## Radical dose of a plasma pulse and its afterglow

Oxygen atoms from a remote O$_2$ plasma enter a quartz chamber that holds the substrate. Their density rises after ignition and decays after the source is switched off. The dose missing during the rise equals the dose delivered by the complete afterglow, so the pulse delivers the steady-state flux multiplied by the plasma time.

### Premises and conventions

1. The O-atom density $n(t)$ is uniform in the chamber volume $V$, and $n(0)=0$.
2. The source supplies O atoms at a constant rate $Q$ (atoms per time) for $0<t<t_{\rm on}$ and none afterwards. The supply per volume is $G=Q/V$.
3. The velocities of the atoms that travel towards a surface follow the Maxwell distribution at the constant gas temperature $T$.
4. Each impact on an interior surface of total area $A$, substrate included, removes the atom with the same probability $\gamma$. The gas flow removes atoms at the rate $nV/\tau_{\rm p}$. There is no other loss, and $\gamma$ and $\tau_{\rm p}$ keep their values when the plasma is switched off.

The flux $\Phi$ is the number of impacts per area and time. The dose $D$ is its time integral, so an atom that is reflected and returns is counted at each impact.

### Flux and lifetime

Let $v_z$ be the velocity component towards a surface and $m$ the mass of an O atom. Atoms with $v_z>0$ contribute $v_z$ times their density to the flux:

$$
\Phi=n\int_0^\infty v_z\sqrt{\frac{m}{2\pi k_{\rm B}T}}\;e^{-mv_z^2/(2k_{\rm B}T)}\,dv_z
=n\sqrt{\frac{k_{\rm B}T}{2\pi m}} .
$$

With the mean speed $\bar v=\sqrt{8k_{\rm B}T/(\pi m)}$ this becomes

$$
\Phi=\kappa n,\qquad \kappa=\frac{\bar v}{4}.
$$

The surfaces therefore remove $\gamma A\kappa n$ atoms per time. The number balance of the chamber is

$$
V\frac{dn}{dt}=Q(t)-\gamma A\kappa n-\frac{V}{\tau_{\rm p}}n .
$$

Both losses are proportional to $n$. Division by $V$ combines them into one lifetime $\tau$:

$$
\frac{dn}{dt}=G(t)-\frac{n}{\tau},\qquad
\frac1\tau=\frac{\gamma A\kappa}{V}+\frac1{\tau_{\rm p}},
$$

where $G(t)=G$ during the plasma and $G(t)=0$ afterwards.

### Rise and decay of the density

During the plasma, multiplication of the balance by $e^{t/\tau}$ gives

$$
\frac{d}{dt}\left(n e^{t/\tau}\right)=G e^{t/\tau}.
$$

Integration from $0$ to $t$ with $n(0)=0$ yields $n e^{t/\tau}=G\tau(e^{t/\tau}-1)$, hence

$$
n(t)=G\tau\left(1-e^{-t/\tau}\right),\qquad 0\le t\le t_{\rm on}.
$$

If the source ran without end, the density would approach $G\tau$. The steady-state flux is therefore

$$
\Phi_{\rm ss}=\kappa G\tau .
$$

It is defined by this limit and need not be reached within the pulse.

After switch-off, let $s=t-t_{\rm on}$. The balance is now $dn/ds=-n/\tau$. The density is continuous at $s=0$, because the supply rate is finite. Thus

$$
n(t_{\rm on}+s)=G\tau\left(1-e^{-t_{\rm on}/\tau}\right)e^{-s/\tau},\qquad s\ge0 .
$$

### The two parts of the dose

The dose received while the plasma is on is

$$
D_{\rm on}=\Phi_{\rm ss}\int_0^{t_{\rm on}}\left(1-e^{-t/\tau}\right)dt
=\Phi_{\rm ss}\left[t_{\rm on}-\tau\left(1-e^{-t_{\rm on}/\tau}\right)\right].
$$

A flux that jumped to $\Phi_{\rm ss}$ at ignition would deliver $\Phi_{\rm ss}t_{\rm on}$ in the same time. The gradual rise thus causes the deficit

$$
\Phi_{\rm ss}t_{\rm on}-D_{\rm on}=\Phi_{\rm ss}\tau\left(1-e^{-t_{\rm on}/\tau}\right).
$$

The complete afterglow delivers

$$
D_{\rm after}=\Phi_{\rm ss}\left(1-e^{-t_{\rm on}/\tau}\right)\int_0^\infty e^{-s/\tau}ds
=\Phi_{\rm ss}\tau\left(1-e^{-t_{\rm on}/\tau}\right).
$$

The two right-hand sides agree. Deficit and afterglow dose cancel in the sum:

$$
\boxed{D_\infty=D_{\rm on}+D_{\rm after}=\Phi_{\rm ss}\,t_{\rm on}}
$$

This holds for every finite $\tau>0$, whether the pulse is short or long compared with the lifetime. The lifetime still enters through the steady-state flux. Written with the supply rate, the result is

$$
D_\infty=\frac{\bar v}{4}\,\frac{Q\,t_{\rm on}}{V}\,\tau .
$$

At fixed $Q$, $T$, $V$ and $t_{\rm on}$, the dose is proportional to $\tau$. At fixed $\Phi_{\rm ss}$ and $t_{\rm on}$, it is independent of $\tau$.

All three curves approach the same complete dose, but the longer the lifetime, the smaller the part that has arrived at switch-off. Plotted is the dose received up to time $t$, in units of $\Phi_{\rm ss}t_{\rm on}$, for $\tau=t_{\rm on}/4$, $t_{\rm on}$ and $2t_{\rm on}$, with $\Phi_{\rm ss}$ and $t_{\rm on}$ held fixed.

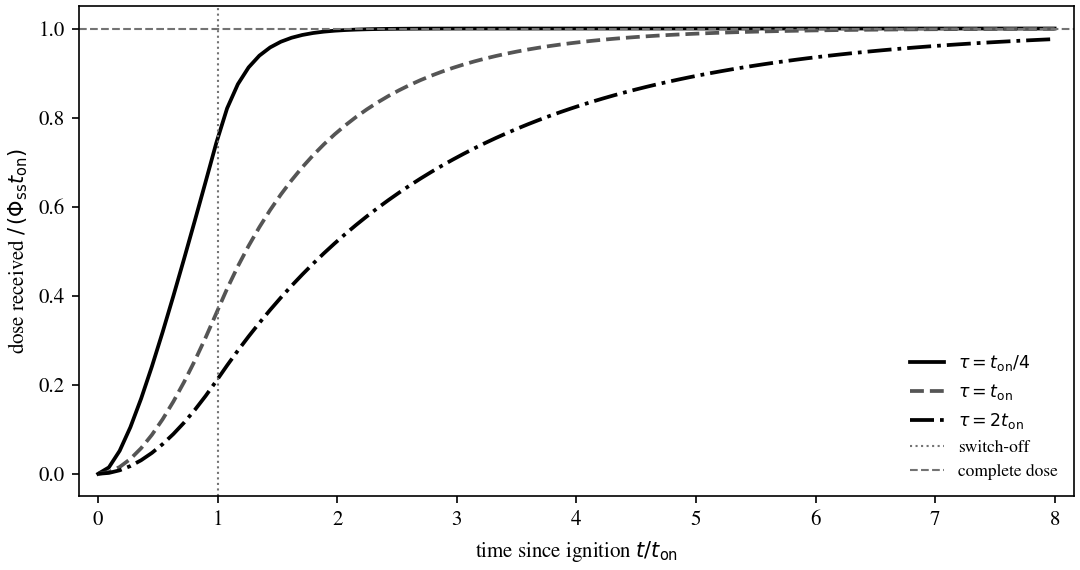

### The same result from the number balance

Integrating the density balance from $0$ to a time $t_{\rm e}\ge t_{\rm on}$ gives

$$
n(t_{\rm e})-n(0)=Gt_{\rm on}-\frac1\tau\int_0^{t_{\rm e}}n\,dt .
$$

Multiplication by $\kappa\tau$ and rearrangement lead to

$$
\int_0^{t_{\rm e}}\Phi\,dt=\Phi_{\rm ss}t_{\rm on}-\kappa\tau\left[n(t_{\rm e})-n(0)\right].
$$

For a single pulse $n(0)=0$, and $n(t_{\rm e})\to0$ as $t_{\rm e}\to\infty$. The bracket vanishes and the boxed result follows. The bracket also shows what an interrupted afterglow costs: the missing dose is $\kappa\tau$ times the density that remains.

### An afterglow of finite length

Suppose that the afterglow is used for a time $t_{\rm off}$ before the remaining atoms are discarded. Inserting $n(t_{\rm on}+t_{\rm off})$ into the integrated balance gives

$$
D(t_{\rm off})=\Phi_{\rm ss}\left[t_{\rm on}-\tau\left(1-e^{-t_{\rm on}/\tau}\right)e^{-t_{\rm off}/\tau}\right].
$$

Let $x=t_{\rm on}/\tau$, and let $f$ be the share of the complete dose that arrives in the afterglow:

$$
f(x)=\frac{D_{\rm after}}{D_\infty}=\frac{1-e^{-x}}{x}.
$$

The relative shortfall is then

$$
\delta=1-\frac{D(t_{\rm off})}{D_\infty}=f(x)\,e^{-t_{\rm off}/\tau}.
$$

A permitted shortfall $\varepsilon<f(x)$ requires

$$
t_{\rm off}\ge\tau\ln\frac{f(x)}{\varepsilon}.
$$

If $\varepsilon\ge f(x)$, the condition is met at switch-off.

The share can be written as $f(x)=\int_0^1e^{-xy}\,dy$. The integrand decreases with $x$ for every $y>0$, so $f$ falls strictly, from 1 as $x\to0$ to 0 as $x\to\infty$. It therefore equals $1/2$ at one value $x_*$. There $1-e^{-x_*}=x_*/2$, which rearranges to

$$
(x_*-2)\,e^{x_*-2}=-2e^{-2}.
$$

One real solution is $x_*-2=-2$, or $x_*=0$, which is not a pulse of finite length. The other lies on the principal branch $W_0$ of the Lambert function:

$$
x_*=2+W_0\left(-2e^{-2}\right).
$$

Its value is 1.594. For $t_{\rm on}<x_*\tau$, the afterglow delivers more than half of the complete dose.

### A train of pulses

Let the plasma be pulsed repeatedly with on-time $t_{\rm on}$ and off-time $t_{\rm off}$, with the premises on supply, loss and flux unchanged throughout. Let $n_j$ be the density at the start of pulse $j$. The linear balance carries this density through one period and adds the remainder of the new pulse:

$$
n_{j+1}=q\,n_j+b,\qquad q=e^{-(t_{\rm on}+t_{\rm off})/\tau},\qquad
b=G\tau\left(1-e^{-t_{\rm on}/\tau}\right)e^{-t_{\rm off}/\tau}.
$$

The fixed point is $n_*=b/(1-q)$. Subtracting it from the recursion gives $n_{j+1}-n_*=q(n_j-n_*)$. Since $0<q<1$, the starting density converges to $n_*$. In the periodic state the densities at the two ends of a period are equal, so the bracket in the integrated balance vanishes. Each period then delivers $\Phi_{\rm ss}t_{\rm on}$ even though its own afterglow is cut short. The atoms left by earlier pulses supply the part that is cut off.

### Numerical illustration: a quartz chamber with a long radical lifetime

Consider a model cylindrical quartz chamber of inner radius 10 cm and length 30 cm, with gas at 400 K. The substrate forms part of the interior surface. The atomic mass is 16 amu. The assumed parameters are a loss probability $\gamma$ of 2 × 10⁻⁴ per impact, a flow time $\tau_{\rm p}$ of 1 s and a supply rate $Q$ of 10¹⁸ atoms per second. The plasma is on for 0.3 s, and the afterglow is used for 3 s. The results below are those of this model.

**Lifetime.** The volume is 9420 cm³ and the interior area is 2510 cm². The mean speed is 728 m/s. The surface loss rate $\gamma A\kappa/V$ is 0.970 s⁻¹. Together with the flow loss it gives $\tau$ = 0.508 s, which is longer than the plasma pulse.

**Steady-state flux.** The density $Q\tau/V$ is 5.39 × 10¹³ cm⁻³. Multiplication by $\kappa$ gives $\Phi_{\rm ss}$ = 9.80 × 10¹⁷ cm⁻² s⁻¹.

**Dose.** The parts follow from the formulas for $D_{\rm on}$ and $D_{\rm after}$:

| Part | Dose (cm⁻²) | Share of complete dose (%) |
|---|---:|---:|
| Plasma on | 7.20 × 10¹⁶ | 24.5 |
| Complete afterglow | 2.22 × 10¹⁷ | 75.5 |
| Sum, $\Phi_{\rm ss}t_{\rm on}$ | 2.94 × 10¹⁷ | 100.0 |

The ratio $t_{\rm on}/\tau$ is 0.591, which lies below $x_*$. Accordingly, the afterglow delivers the larger part.

**Cut-off.** Ending the afterglow after 3 s leaves a relative shortfall of 0.205 %. A permitted shortfall of 1 % requires an afterglow of at least 2.19 s, so the chosen time suffices.

**Atom balance.** The pulse supplies $Qt_{\rm on}$ = 3.00 × 10¹⁷ atoms. Over the complete pulse and afterglow, the surfaces remove $\gamma AD_\infty$ = 1.48 × 10¹⁷ atoms and the gas flow removes $V\Phi_{\rm ss}t_{\rm on}/(\kappa\tau_{\rm p})$ = 1.52 × 10¹⁷ atoms. The two losses add up to the supply, which confirms the dose $\Phi_{\rm ss}t_{\rm on}$ for this chamber.